Resistivity times mean free path in a cubic silicide: the assumption of a uniform path

Statement

Let ρ = 1/σ be the bulk resistivity of a cubic metal and S_F the area of its Fermi surface in k-space, summed over all sheets, each sheet counted once for both spin directions. If the mean free path ℓ is the same at every point of the Fermi surface, then

ρℓ = K,  K = 12π³ħ/(e²S_F),  (1)

where e is the elementary charge. The scattering rate does not appear in K.

When ℓ varies over the Fermi surface, the product depends on which mean of ℓ is used. With ⟨…⟩ denoting the average over the area of all sheets,

ρ⟨ℓ⟩ = K  (2)

holds without correction. A film of thickness d with diffusely scattering surfaces defines a second length ℓ_f through its in-plane conductivity σ_f:

σ_f/σ = 1 − 3ℓ_f/(8d) + R,  (3)

where R falls exponentially with d. For spherical sheets and a uniform path, ℓ_f = ℓ. For spherical sheets and a non-uniform path,

ρℓ_f = CK,  C = 1 + 2⟨wu⟩ + ⟨wu²⟩.  (4)

Here u = ℓ/⟨ℓ⟩ − 1 is the relative deviation of the path, w = 4|μ|(1 − μ²), and μ is the cosine of the angle between the electron velocity and the film normal.

The first correction is 2⟨wu⟩. For a cubic anisotropy of relative amplitude a, defined in (10), it equals −7a/24 in a (001) film and +7a/36 in a (111) film. Differences between the mean paths of the sheets enter at second order. In the model silicide at 4 K treated below, ρℓ_f exceeds K by 5.3 % for (001) and by 16.4 % for (111).

Premises

The electrons occupy spin-degenerate bands ε(k) and obey the Boltzmann equation, linearised in a uniform electric field F, with no magnetic field. The crystal has the full cubic point group O_h, in which [001] is a fourfold and [111] a threefold rotation axis. Collisions are described by a relaxation time τ(k) that, like the bands, has this full symmetry. The velocity is v, its direction is n = v/|v|, and the path is ℓ = |v|τ. The Fermi surface is taken as sharp: −∂f₀/∂ε = δ(ε − ε_F), with f₀ the Fermi function.

The film is a single crystal with the bands and the relaxation time of the bulk. Its unit normal m lies along [001] or [111]. Electrons leave each surface with the equilibrium distribution, which is the meaning of diffuse scattering here.

Where the assumption enters

Write the distribution as f = f₀ + (−∂f₀/∂ε)g. For charge −e the Boltzmann equation becomes

ℓ n·∇g + g = −eℓ n·F.  (5)

In the bulk g is independent of position, so g = −eℓ n·F. There are 2/(2π)³ states per unit volume of crystal and of k-space, and d³k = dS dε/(ħ|v|). Summing −ev over the occupied states gives the conductivity tensor

σ_αβ = [e²/(4π³ħ)] ∮ ℓ n_α n_β dS.

Cubic symmetry makes this tensor a multiple of the unit tensor, so σ is one third of its trace. Since n is a unit vector,

σ = [e²/(12π³ħ)] ∮ ℓ dS = ⟨ℓ⟩/K.  (6)

This proves (2) for sheets of any shape compatible with cubic symmetry. The assumption of a uniform path enters at the next step, where ℓ is taken out of the integral to give (1).

The length measured by a film

Let z be the coordinate along m, with surfaces at z = 0 and z = d, and let F lie in the plane. For μ > 0 the solution of (5) that vanishes at z = 0 is

g = −eℓ (n·F)[1 − exp(−z/(ℓμ))].

For μ < 0, replace z by d − z and μ by |μ|. The normal is a fourfold or threefold rotation axis, so this solution carries neither a net charge nor a current along m, and the in-plane conductivity is isotropic. The factor (n·F)² in the dissipated power j·F, with j the current density, may therefore be replaced by F²(1 − μ²)/2. Averaging the bracket over the thickness gives

σ_f = (3/2)⟨ℓ(1 − μ²){1 − (ℓ|μ|/d)[1 − exp(−d/(ℓ|μ|))]}⟩/K.  (7)

The first term in the braces returns the bulk conductivity. Dividing (7) by (6) yields (3), with

ℓ_f = ⟨wℓ²⟩/⟨ℓ⟩  (8)

and R = 3⟨wℓ² exp(−d/(ℓ|μ|))⟩/(8d⟨ℓ⟩). If ℓ_max is the longest path on the Fermi surface, the exponential cannot exceed exp(−d/ℓ_max). Hence

0 ≤ R ≤ [3ℓ_f/(8d)] exp(−d/ℓ_max).  (9)

The path appears squared in (8) because a state carries a current proportional to ℓ and loses it over a depth ℓ|μ|.

Multiplying (8) by ρ = K/⟨ℓ⟩ gives ρℓ_f = K⟨w(1 + u)²⟩. On a spherical sheet μ is uniformly distributed, so

⟨w⟩ = ∫₀¹ 4μ(1 − μ²) dμ = 1.

Expanding the square now proves (4). Although ⟨u⟩ = 0 by definition, ⟨wu⟩ need not vanish, because w weights the directions unequally.

The correction for a cubic anisotropy

On the spherical sheet j take

ℓ = ℓ_j[1 + aH(n)],  H(n) = [5(n₁⁴ + n₂⁴ + n₃⁴) − 3]/2,  (10)

where n₁, n₂, n₃ are components along the cube axes and the amplitude a, with |a| < 1, is common to all sheets. H has its maximum 1 along [001] and its minimum −2/3 along [111].

The polynomial r⁴H has zero Laplacian, so H is a spherical harmonic of degree four and has zero mean. With p_j the fraction of S_F on sheet j, it follows that ⟨ℓ⟩ = Σ p_jℓ_j. Define the relative variance between the sheets by

s² = Σ p_jℓ_j²/⟨ℓ⟩² − 1.

Introduce the azimuth φ about m and the Legendre polynomial P₄(μ) = (35μ⁴ − 30μ² + 3)/8. For m along [001], with φ measured from [100],

H = P₄(μ) + (5/8)(1 − μ²)² cos 4φ.

For m along [111], with φ measured from the direction (−1, −1, 2),

H = −(2/3)P₄(μ) + (5√2/3) μ(1 − μ²)^(3/2) cos 3φ.

In both cases the average over φ is H(m)P₄(μ). Therefore

⟨wH⟩ = H(m) ∫₀¹ 4μ(1 − μ²)P₄(μ) dμ = −(7/48)H(m).

Since ⟨wu⟩ = a⟨wH⟩, the first correction is

2⟨wu⟩ = −(7/24)aH(m),  (11)

which gives the stated values −7a/24 and +7a/36. In ⟨wℓ²⟩ the sum over sheets and the angular average factorise, so the full factor is

C = (1 + s²)[1 − (7/24)aH(m) + a²Q],  Q = ⟨wH²⟩.  (12)

Integrating the squares of the two polar forms with the weight w gives Q = 0.154 for (001) and Q = 0.225 for (111). For a = 0, equation (12) reduces to C = 1 + s²: unequal paths on different sheets raise the product, at second order in their differences.

Size of the correction at 4 K

A CoSi₂ layer of low residual resistivity is represented here by a model cubic silicide. All its parameters are assumed, and the results belong to the model and are not properties of CoSi₂.

The model has two spherical sheets, A and B, with assumed radii k_A = 4 nm⁻¹ and k_B = 8 nm⁻¹. The assumed residual resistivity is ρ = 2 × 10⁻⁸ Ω m, and it is taken as the whole resistivity at 4 K. The assumed path ratio is ℓ_A/ℓ_B = 2, and the assumed anisotropy is a = 0.2.

The area S_F = 4π(k_A² + k_B²) is 1005 nm⁻², of which sheet A holds the fraction p_A = 0.20. Equations (1) and (2) give

K = 1.52 × 10⁻¹⁵ Ω m²,  ⟨ℓ⟩ = 76.0 nm.

The sheet values are ℓ_A = 127 nm and ℓ_B = 63.4 nm. For two sheets s² = p_A p_B(ℓ_A − ℓ_B)²/⟨ℓ⟩², which is 0.111. With parabolic bands of assumed free-electron mass, the thermal energy is 5.7 × 10⁻⁴ times the smaller Fermi energy, and k_A⟨ℓ⟩ = 304. The model thus has the degenerate electrons and the long paths that the premises require.

For a (001) film, the first-order term (11) is -5.8 % and the term a²Q is 0.6 %. With the factor 1 + s², equation (12) gives C = 1.053 and ℓ_f = 80.1 nm.

For a (111) film, the first-order term is +3.9 % and the term a²Q is 0.9 %. The result is C = 1.164 and ℓ_f = 88.5 nm.

In both orientations the first-order term is larger in magnitude than a²Q. At the assumed path ratio, the sheet variance s² is larger than either.

The curves of C against a for the two orientations cross at a = 0 with slopes of opposite sign, so a weak anisotropy raises ρℓ_f in one film and lowers it in the other. They are drawn from (12) at p_A = 0.20, for equal sheet paths and for the assumed ratio ℓ_A/ℓ_B = 2. Unequal paths multiply both curves by 1 + s² = 1.111, which at a = 0.2 lifts the (001) value from below 1 to above it.

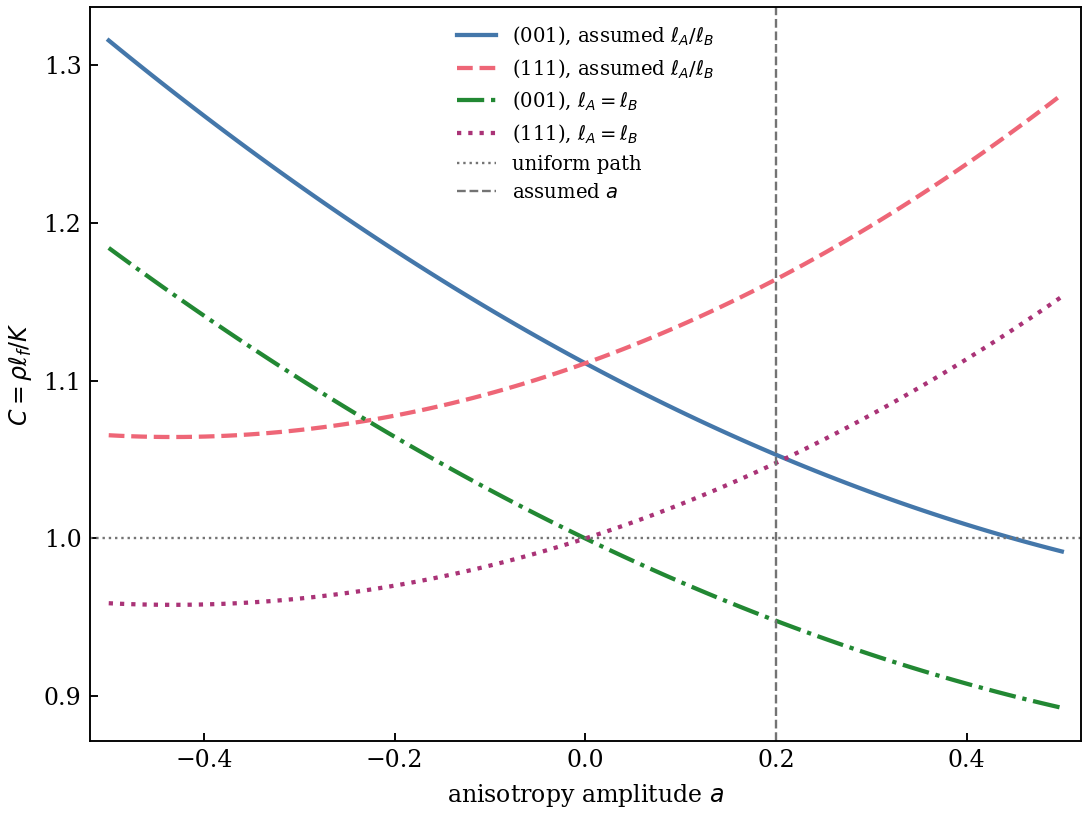

For a thickness d = 1000 nm, the longest path ℓ_max = ℓ_A(1 + a) = 152 nm limits R, by (9), to 0.14 % of the term 3ℓ_f/(8d). That term lowers the conductivity by 3.00 % in the (001) film and by 3.32 % in the (111) film. A uniform path with the same ρ and S_F would give 2.85 %.

Consequences

Multiplying every relaxation time by one common factor leaves u, and hence C, unchanged. The overall scattering rate still drops out of ρℓ_f, but its distribution over the Fermi surface remains. Lowering the residual resistivity at a fixed distribution therefore does not reduce the correction.

If ℓ_f is inserted into (1) in place of a uniform ℓ, the area obtained is S_F/C. In the model it falls short of S_F by 5.0 % for the (001) film and by 14.1 % for the (111) film.